# Why is there a factor 1/3 in the threshold spread caused by random oxide charge?

**Question.** I am working through the threshold spread of input-output transistors with a 5 nm SiO₂ gate film. The film contains charges of magnitude $q$ at random places, with $n$ of them per unit volume. For a film of thickness $t$ and permittivity $\varepsilon$ under a gate of area $A$, my notes give

$$\sigma_{V_T}=\frac{q}{\varepsilon}\sqrt{\frac{n t^3}{3A}},$$

and for a sheet of $N$ charges per unit area at the semiconductor interface they give $(qt/\varepsilon)\sqrt{N/A}$. I can reproduce the second formula. For the first, I put every charge at mid-depth, let their number fluctuate, and get $1/4$ under the root instead of $1/3$. What have I left out? And why may discrete point charges be treated with a one-dimensional formula at all?

---

**Answer.** You have left out the scatter of the charges in depth. It adds $1/12$ to your $1/4$, and the sum is $1/3$. The one-dimensional formula follows from Gauss's law once threshold is defined by the total charge in the semiconductor. Here is the derivation, starting from the premises.

## Premises and conventions

**Geometry.** The depth $x$ is measured from the gate. The gate surface is the plane $x=0$, the dielectric fills $0<x<t$, and the semiconductor surface is the plane $x=t$. The dielectric has one uniform absolute permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. No electric flux passes through the side walls of the region of area $A$ under the gate.

**Threshold.** Potentials are measured from the neutral semiconductor bulk. The gate surface is an equipotential. At threshold the semiconductor surface is treated as an equipotential too, at the value $\psi_T$, and threshold is the gate voltage at which the total semiconductor charge equals a set value $Q_T$. The quantities $\psi_T$, $Q_T$ and the work-function term $\phi_{ms}$ are the same in all devices, so that the oxide charge is the one source of spread in this model.

**Charges.** Charge number $i$ is $q_i=s_i q$, with $q>0$ and $s_i=\pm1$. It sits at depth $x_i$ and stays there, with its sign unchanged, while the gate voltage is swept.

**Statistics.** Divide the dielectric into small cells of volume $v$. Each cell holds one charge with probability $nv$ and is otherwise empty, independently of all other cells. The limit $v\to0$ is then taken. A charge is positive with probability $f$, independently of its position and of the other charges. The density $n$ therefore counts charges of both signs; it is not a net density. The mean sign is $m=2f-1$.

## Step 1: the shift from a given set of charges

Let $D(x)$ be the $x$-component of the electric displacement, averaged over the area $A$ at depth $x$. Apply Gauss's law to the box between depth $x$ and the semiconductor surface. The side walls carry no flux, so

$$A\,D(t)-A\,D(x)=\sum_{x_i>x}q_i .$$

The flux that reaches the semiconductor ends on its charge. At threshold this means

$$A\,D(t)=-Q_T .$$

Combining the two relations gives the averaged displacement at any depth:

$$D(x)=-\frac{Q_T}{A}-\frac1A\sum_i q_i\,\Theta(x_i-x),$$

where $\Theta$ is the unit step function.

Next we need the potential difference across the film. Along any straight line parallel to $x$ that misses the charges, the integral of the field component $E_x$ from $0$ to $t$ is the gate-side potential $\varphi(0)$ minus $\psi_T$. This value is the same for every such line, because both end planes are equipotentials. The lines that hit a charge cover zero area. We may therefore average over $A$. The field near a point charge grows as the inverse square of the distance, which is integrable over a volume, so the average over area and the integral over depth can be exchanged:

$$\varphi(0)-\psi_T=\frac1\varepsilon\int_0^t D(x)\,dx .$$

Each step function contributes $\int_0^t\Theta(x_i-x)\,dx=x_i$. Hence

$$\varphi(0)=\psi_T-\frac{Q_T\,t}{\varepsilon A}-\frac{1}{\varepsilon A}\sum_i q_i x_i .$$

The gate voltage is $V_G=\phi_{ms}+\varphi(0)$. The first two terms on the right and $\phi_{ms}$ do not depend on the oxide charge. The threshold shift relative to a charge-free film is therefore

$$\boxed{\;\Delta V_T=-\frac{1}{\varepsilon A}\sum_i q_i x_i\;}\tag{1}$$

This answers your second question. The local field around each point charge is three-dimensional, but the threshold criterion contains the total semiconductor charge, and for that the lateral positions drop out. What remains is the depth as a weight. A charge at the gate surface gives no shift, and a charge at the semiconductor surface gives the largest one, of magnitude $qt/(\varepsilon A)$. A positive charge lowers $V_T$.

## Step 2: the variance for charge throughout the film

Number the cells by $j$, and let $x_j$ be the depth of the centre of cell $j$. Describe the content of the cell by a random number $\eta_j$, which is $+1$ or $-1$ for a charge of that sign and $0$ for an empty cell. Equation (1) becomes

$$\Delta V_T=-\frac{q}{\varepsilon A}\sum_j \eta_j x_j .$$

Placing the charge at the cell centre is immaterial in the limit of cells that shrink in all three directions.

The moments of $\eta_j$ follow from its three probabilities, $nvf$, $nv(1-f)$ and $1-nv$:

$$\langle\eta_j\rangle=nv\,m,\qquad \langle\eta_j^2\rangle=nv .$$

Its variance is therefore

$$\operatorname{Var}\eta_j=nv-(nv)^2m^2 .$$

The cells are independent, so their variances add:

$$\operatorname{Var}\Delta V_T=\left(\frac{q}{\varepsilon A}\right)^2\sum_j x_j^2\left[nv-(nv)^2m^2\right].$$

Since $m^2\le1$, the second part of the sum is at most $nv$ times the first, and it vanishes as $v\to0$. The first part is a Riemann sum, which becomes an integral over the volume:

$$\operatorname{Var}\Delta V_T=\left(\frac{q}{\varepsilon A}\right)^2 nA\int_0^t x^2\,dx
=\frac{q^2}{\varepsilon^2A^2}\,nA\,\frac{t^3}{3}.$$

One factor $A$ cancels, and the square root gives

$$\boxed{\;\sigma_{\rm vol}=\frac q\varepsilon\sqrt{\frac{n t^3}{3A}}\;}\tag{2}$$

The mean sign $m$ has dropped out. Positive and negative charges can cancel in the mean shift, but their fluctuations do not cancel. The mean itself comes from the same cell sum:

$$\langle\Delta V_T\rangle_{\rm vol}=-\frac{q}{\varepsilon A}\,m\,nA\int_0^t x\,dx=-\frac{m\,q\,n\,t^2}{2\varepsilon}.$$

It does not depend on the area, whereas the spread falls as $A^{-1/2}$.

## Step 3: the interface sheet

Now let the charges lie on the dielectric side of the semiconductor interface, so that $x_i\to t$. Divide the interface into small patches of area $a$, each charged with probability $Na$, independently of the others. The argument of Step 2 carries over, with the same weight $t$ for every patch:

$$\operatorname{Var}\Delta V_T=\left(\frac{qt}{\varepsilon A}\right)^2 NA .$$

Hence

$$\boxed{\;\sigma_{\rm sheet}=\frac{qt}{\varepsilon}\sqrt{\frac NA}\;}\tag{3}$$

and the mean shift is $-m\,qNt/\varepsilon$.

Equation (3) is also a limit of the volume calculation. Put the $N$ charges per unit area into a layer of thickness $w$ next to the semiconductor, with volume density $N/w$. The depth integral is then

$$\frac Nw\int_{t-w}^{t}x^2\,dx=N\left(t^2-tw+\frac{w^2}{3}\right)\;\longrightarrow\;Nt^2\qquad(w\to0),$$

which is the factor that appears in (3).

## Step 4: where your 1/4 went

Take charges of one sign, so that $\Delta V_T$ is proportional to $S=\sum_i x_i$. Let $K$ be the number of charges in the film. Each cell contributes $nv(1-nv)$ to the variance of $K$ and $nv$ to its mean. As $v\to0$ both sums tend to the same value:

$$\langle K\rangle=\operatorname{Var}K=nAt .$$

For a given $K$, the depths are independent and uniform between $0$ and $t$. One such depth has mean $t/2$ and variance

$$\frac1t\int_0^t\left(x-\frac t2\right)^2dx=\frac{t^2}{12}.$$

Given $K$, the sum $S$ thus has mean $Kt/2$ and variance $Kt^2/12$. The law of total variance adds the mean of the conditional variance to the variance of the conditional mean:

$$\operatorname{Var}S=\underbrace{\langle K\rangle\frac{t^2}{12}}_{\text{depths}}+\underbrace{\frac{t^2}{4}\operatorname{Var}K}_{\text{number}}
=nAt^3\left(\frac1{12}+\frac14\right)=\frac{nAt^3}{3}.$$

Your estimate is the second term. It holds three quarters of the variance, so your standard deviation is $\sqrt3/2$ times the full one.

The first term has a meaning of its own. If every device contained the same number of same-sign charges, $K=nAt$, the number term would vanish. The depth term would remain, which is one quarter of the variance in (2), and the standard deviation would be half of $\sigma_{\rm vol}$. The factor $1/3$ therefore belongs to independent placement, in which the number of charges fluctuates from device to device.

## Step 5: both kinds of charge together

If the volume charges and the interface charges are independent of each other, their variances add:

$$\sigma_{\rm tot}^2=\sigma_{\rm vol}^2+\sigma_{\rm sheet}^2=\frac{q^2t^2}{\varepsilon^2A}\left(N+\frac{nt}{3}\right).\tag{4}$$

As far as the spread is concerned, charge throughout the film acts like an interface sheet of density $nt/3$. For the mean shift the equivalent density is $nt/2$, because the mean weights the depth linearly and the variance weights it quadratically. A single sheet of same-sign charges at the semiconductor interface therefore cannot reproduce both the mean and the spread of uniformly distributed charge of one sign.

The thickness enters differently as well. At fixed $n$, $\sigma_{\rm vol}$ grows as $t^{3/2}$: one factor $t$ comes from the depth weight and $t^{1/2}$ from the number of charges. At fixed $N$, $\sigma_{\rm sheet}$ grows as $t$.

For two devices of the same design with independent charges, the variance of the threshold difference is twice that of one device. Its standard deviation is $\sqrt2\,\sigma_{\rm tot}$.

## Numerical illustration: a 5 nm input-output oxide

Take a model transistor with a 5 nm SiO₂ film and a gate 1000 nm wide and 250 nm long. The following parameters are assumed: a relative permittivity of 3.9, a volume density $n$ of 10¹⁷ cm⁻³, and an interface density $N$ of 5 × 10¹⁰ cm⁻². All charges are taken as positive elementary charges, so $q=e$ and $m=1$. The results are those of this model, not measured properties of a film.

The mean number of charges in the volume is $nAt$ = 125. The interface holds $NA$ = 125 on average, the same number, because the assumed densities satisfy $N=nt$. One charge at the semiconductor surface shifts the threshold by 0.0928 mV in magnitude.

| Quantity | Formula | Value (mV) |
|---|---|---|
| Spread from volume charge | (2) | 0.599 |
| Spread from interface sheet | (3) | 1.04 |
| Total spread of one device | (4) | 1.20 |
| Spread of the difference of two devices | $\sqrt2\,\sigma_{\rm tot}$ | 1.69 |
| Mean shift from both kinds of charge | Steps 2 and 3 | −17.4 |

With equal numbers of charges, the sheet gives $\sqrt3$ times the spread of the volume charge, and the volume charge supplies one quarter of the total variance. Your mid-depth estimate would put the volume part at 0.519 mV instead of 0.599 mV.

Step 5 gives the dependence on film thickness, plotted here on logarithmic axes for a gate of 1000 nm by 250 nm, with $n$ fixed at 10¹⁷ cm⁻³ and $N$ at 5 × 10¹⁰ cm⁻². The steeper line of the volume charge meets that of the interface sheet at $t=3N/n$ = 15 nm. In thinner films the sheet gives the larger part of the total spread, in thicker films the volume charge does.

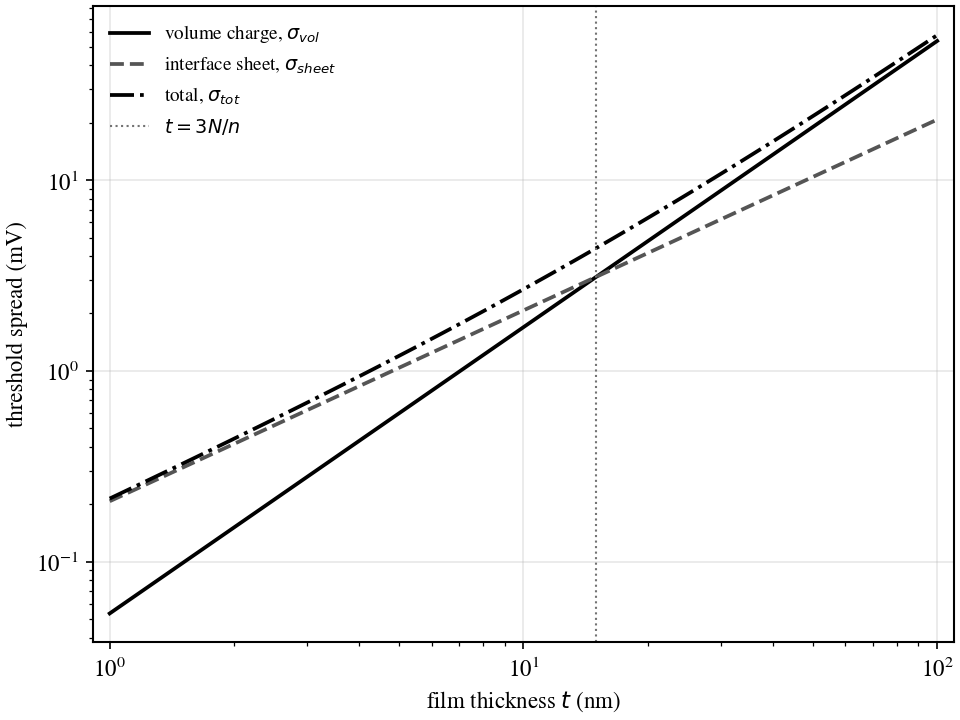

